# How tall must the cell be?

A plane-wave program repeats a charged slab along $z$ with period $c$. To keep the copies from disturbing the slab, it switches off the Coulomb interaction between charges whose heights differ by more than $l=c/2$. Find the smallest $c$ that gives the potential of a single isolated slab everywhere inside the slab.

The data sheet shows a model charge density that vanishes outside the grey band and varies as a wave, with wavenumber $k$, parallel to the slab. Panel (a) gives the interaction $K$ of two thin sheets of such charge at height difference $s$. For isolated sheets, $K\propto e^{-k|s|}$.

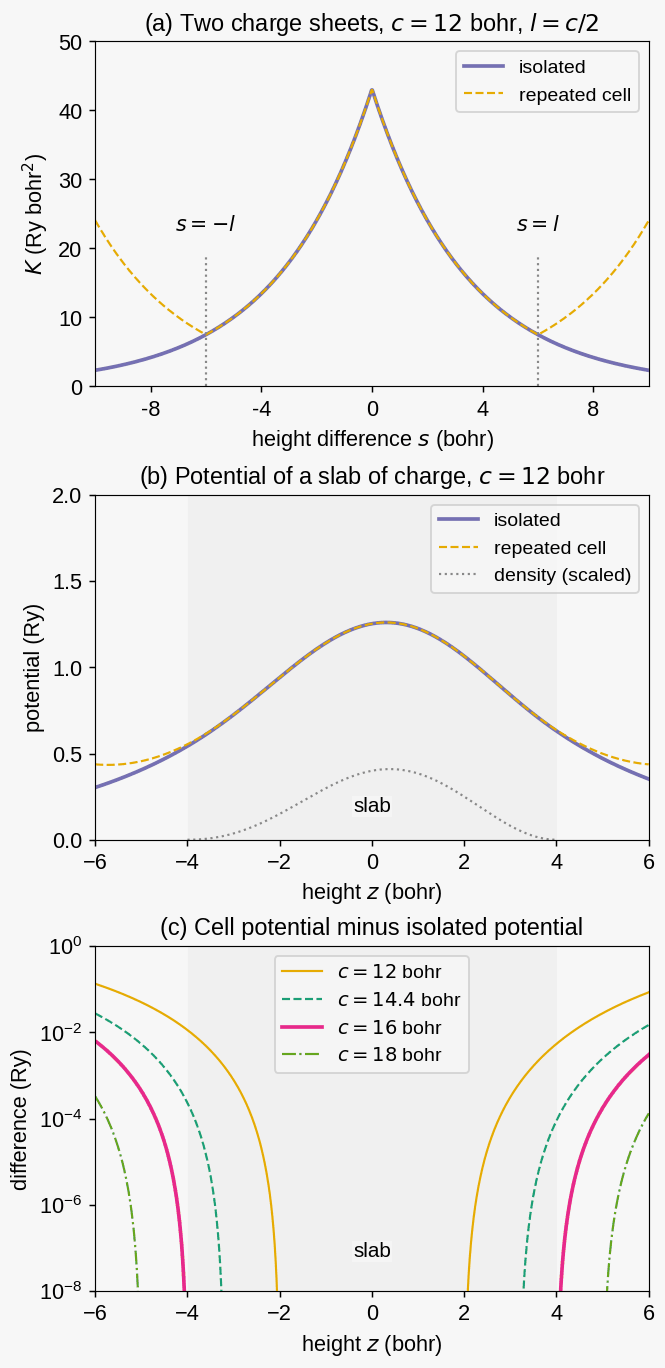

**Step 1: two sheets (panel a).** First find $k$. The solid curve falls from about 43 at $s=0$ to about 7.5 at $s=6$ bohr, so

$$k\approx\frac{\ln(43/7.5)}{6}\approx0.29\ \text{bohr}^{-1}.$$

The in-plane wavelength is $2\pi/k\approx22$ bohr.

Beyond $s=l$ the dashed curve climbs. The direct interaction is now off, but a copy of the source, one period away, is only $c-s$ distant. Test this: compare the dashed curve at $s=10$ with the solid curve at $s=12-10=2$. Their heights match.

So a pair of sheets is treated correctly only if $|s|\le c/2$.

**Step 2: a whole slab (panel b).** Let the slab have thickness $t=8$ bohr. At height $z$, the farthest charge is $|z|+t/2$ away. All pairs are correct if

$$|z|\le\frac c2-\frac t2.$$

For $c=12$ bohr this gives $|z|\le2$ bohr. Yet the two potentials visibly separate only near the slab edges. Just past the limit, few sources are affected, they lie in the thin edge of the density, and each contributes only a small error.

**Step 3: the error itself (panel c).** The logarithmic axis exposes the onset. The $c=12$ curves plunge close to $z=\pm2$, as predicted, and each taller cell moves the plunge outwards by half the added height.

The whole slab is correct when the limit reaches its edge:

$$\frac c2-\frac t2\ge\frac t2\quad\Rightarrow\quad c\ge2t.$$

Find the curve whose branches drop to the bottom axis right beside the edges of the grey band. Its legend entry is the answer.

**Step 4: which edge suffers more?** For $c=12$, read the error at $z=-4$: about $10^{-2}$ Ry, or 2% of the potential there. At $z=+4$ it is about half as large. The dotted density in (b) explains why: it leans to the right. The wrongly treated sources are the *distant* ones, so the left edge pays for the extra charge on the right.

**Using the result.** Real electron densities fade gradually into the vacuum. Take $t$ as the width outside which the density is negligible, then check that the answer stays put when $c$ is increased.